# Saturation of trapped process gas with ion flux

**The result, with its symbols.** A film grows while gas ions strike it. Its trapped gas content, in gas atoms per film atom, is

$$x=\frac{a}{nsL}\left[1-e^{-RnsL}\right].$$

Here $n$ is the number of film atoms per volume, with the gas atoms not counted, and $R=J_i/J_a$ is the number of ions arriving per film atom added. $J_i$ is the ion flux and $J_a$ the net flux of film atoms, both per area and time. Depth $z$ is measured inward from the moving surface.

**The premises.**

1. The fluxes are steady and laterally uniform, $J_a>0$, and $n$ is constant.
2. An arriving ion is trapped with probability $a$. Its depth is then uniformly distributed over $0<z<L$.
3. An ion that lands at random on an area $A$ releases a given gas atom, trapped earlier at a depth below $L$, with probability $s/A$. Different ions act independently.
4. Released gas leaves the film and is not trapped again. Gas deeper than $L$ stays where it is.
5. The parameters $a$, $s$, $L$ and $n$ do not change with $R$ or with the gas content.

**Margin: "gas is implanted within $L$", but which layer is meant?** Follow one thin layer of film atoms. It is formed at the surface and is then buried by later arrivals. In a time $t$, the flux $J_a$ adds $J_at$ film atoms per area, so the layer's depth is

$$z=\frac{J_a}{n}\,t .$$

The layer leaves the bombarded zone at $z=L$, after the time $\tau=nL/J_a$. The ion fluence it experiences on the way is

$$J_i\tau=\frac{J_i}{J_a}\,nL=RnL .$$

This is where $R$ enters. A larger ion flux raises the fluence received by the layer, while faster growth shortens its exposure.

**Margin: why does a cross-section give an exponential?** Let a fluence $\varphi$ fall on the area $A$, so that $\varphi A$ ions arrive. By premise 3, a gas atom already trapped in the zone survives them all with probability $q=(1-s/A)^{\varphi A}$. For an area large compared with $s$,

$$\ln q=\varphi A\,\ln\!\left(1-\frac sA\right)\;\longrightarrow\;-s\varphi\qquad(A\to\infty),$$

and therefore $q=e^{-s\varphi}$. For a small added fluence $d\varphi$, the expected fraction released is $s\,d\varphi$.

**Margin: the balance for one layer.** Let $g$ be the mean number of trapped gas atoms per volume in the layer, and let $\varphi=J_it$ be the fluence since the layer formed. A fluence $d\varphi$ implants $a\,d\varphi$ gas atoms per area. Spread evenly over the thickness $L$, they add $(a/L)\,d\varphi$ per volume. Release removes $sg\,d\varphi$. Hence

$$\frac{dg}{d\varphi}=\frac aL-sg,\qquad g(0)=0 .$$

The initial value is zero because a layer that has just formed has received no ions. Multiplication by $e^{s\varphi}$ turns the left side and the loss term into one derivative:

$$\frac{d}{d\varphi}\left(g\,e^{s\varphi}\right)=\frac aL\,e^{s\varphi}.$$

Integration from $0$ to $\varphi$ gives

$$g\,e^{s\varphi}=\frac{a}{sL}\left(e^{s\varphi}-1\right),
\qquad g=\frac{a}{sL}\left(1-e^{-s\varphi}\right).$$

At the exit from the zone $\varphi=RnL$. Premise 4 freezes the content there, and division by $n$ gives the stated $x$.

**Margin: the same result by counting survivors.** While the layer moves from $z$ to $z+dz$, it receives the fluence $Rn\,dz$. This implants $aR\,dz/L$ gas atoms per film atom. The fluence still to come before the layer leaves the zone is $Rn(L-z)$, so the surviving fraction is $e^{-Rns(L-z)}$. Summing over all depths of implantation,

$$x=\frac{aR}{L}\int_0^L e^{-Rns(L-z)}\,dz
=\frac{a}{nsL}\left(1-e^{-RnsL}\right).$$

Without release, the integral would equal $L$ and the content would be $aR$. The difference between $aR$ and $x$ is the gas that was trapped and later released.

**Margin: where does the missing gas go?** At depth $z$ the layer has received $\varphi=Rnz$, so the steady profile in the zone is

$$g(z)=\frac{a}{sL}\left(1-e^{-Rnsz}\right).$$

One ion releases on average $s\int_0^L g\,dz$ gas atoms. The integral gives

$$s\int_0^L g\,dz=a-\frac{a}{RnsL}\left(1-e^{-RnsL}\right)=a-\frac xR .$$

Since $1/R$ film atoms are added per ion, $x/R$ is the gas buried per ion. Thus the $a$ gas atoms implanted per ion are divided between release and burial, and the balance closes. The profile rises with depth, so the outer zone holds less gas per film atom than the film beneath it.

**Margin: "linear at low $R$".** Put $u=RnsL$, the expected number of release events that a gas atom would suffer over a full passage if it could be released repeatedly. Expanding the exponential,

$$x=aR\,\frac{1-e^{-u}}{u}=aR-\frac{a\,nsL}{2}\,R^2+\dots$$

The condition for the linear law is therefore $u\ll1$, not $R\ll1$. The initial slope $a$ contains neither $s$ nor $L$, because release is of second order in $R$.

**Margin: "saturates at high $R$".** As $R\to\infty$, the exponential vanishes and

$$x\to x_s=\frac{a}{nsL}.$$

The corresponding gas density is $g=a/(sL)$. A zone filled to this density loses $sLg=a$ gas atoms per ion, as many as the ion implants. The plateau is thus a balance of implantation and release, and no limit on the number of trapping sites was assumed.

For $u>0$, the identity $1-e^{-u}=\int_0^u e^{-t}\,dt$ shows that $1-e^{-u}$ is smaller than both $u$ and 1. So $x$ lies below both the line $aR$ and the plateau $x_s$. These two cross at

$$R_c=\frac{1}{nsL},\qquad x(R_c)=(1-e^{-1})\,x_s .$$

**Margin: "with ion flux" means at fixed net growth.** With $J_a$ held constant,

$$\frac{\partial x}{\partial J_i}=\frac{a}{J_a}\,e^{-RnsL}.$$

The slope is positive and falls exponentially with ion flux. If the ions also sputter $Y$ film atoms each from the surface plane, and film atoms arrive with flux $J_d$, then $J_a=J_d-YJ_i$. With the arrival ratio $r=J_i/J_d$,

$$R=\frac{r}{1-Yr},\qquad Yr<1 .$$

The plane $z=0$ has $g=0$, so its sputtering removes no trapped gas in this model, and the layer balance is unchanged. Substitution in the expansion above gives

$$x=ar+a\left(Y-\frac{nsL}{2}\right)r^2+\dots$$

A plot against $r$ therefore first bends upward if $Y>nsL/2$, although the plot against $R$ bends downward.

**Margin: gas per film atom is not atomic fraction.** Among all atoms, gas and film together, the gas fraction is

$$c=\frac{x}{1+x}.$$

**Illustration: krypton in amorphous gadolinium–cobalt.** Take a model alloy film with these assumed parameters: $n=$ 6 × 10²² cm$^{-3}$, $L=$ 1 nm, $a=$ 0.2 and $s=$ 5 × 10⁻¹⁶ cm$^2$. Singly charged krypton ions carry a given current density $j=$ 0.4 mA/cm$^2$ to the film, which grows at a given net rate $v=$ 0.5 nm/s.

With $e_0$ the elementary charge, the fluxes are

- $J_i=j/e_0=$ 2.50 × 10¹⁵ cm$^{-2}$ s$^{-1}$,
- $J_a=nv=$ 3.00 × 10¹⁵ cm$^{-2}$ s$^{-1}$.

Their ratio is $R=$ 0.832, above the crossover $R_c=$ 0.333. The exponent is $u=RnsL=$ 2.50, and the formula gives

| Quantity | Krypton atoms per film atom |
|---|---|
| Implanted, $aR$ | 0.166 |
| Plateau, $x_s$ | 0.0667 |
| Retained, $x$ | 0.0612 |

The retained content corresponds to an atomic fraction $c$ of 5.76 percent. Doubling the ion current at the same net growth rate doubles the implanted amount, but multiplies the retained content by 1.08, to $x=$ 0.0662. These values belong to the model film with the assumed parameters.

The crossover from the linear law to the plateau is plotted here against $R$, with $n$, $L$, $a$ and $s$ held at the values of the model film. The retained content follows the line $aR$ at small $R$, bends away from it well before $R_c=$ 0.333, and then approaches $x_s$. At the film's own ratio, $R=$ 0.832, the gap between the line and the curve is the krypton that was trapped and later released.

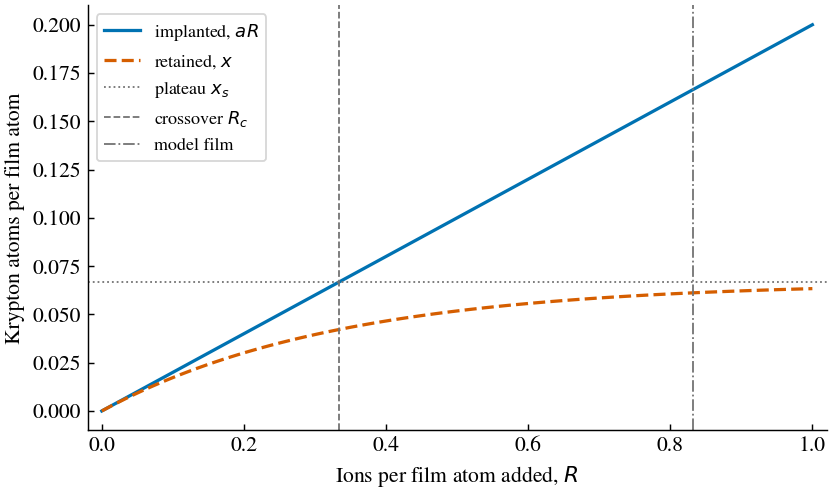

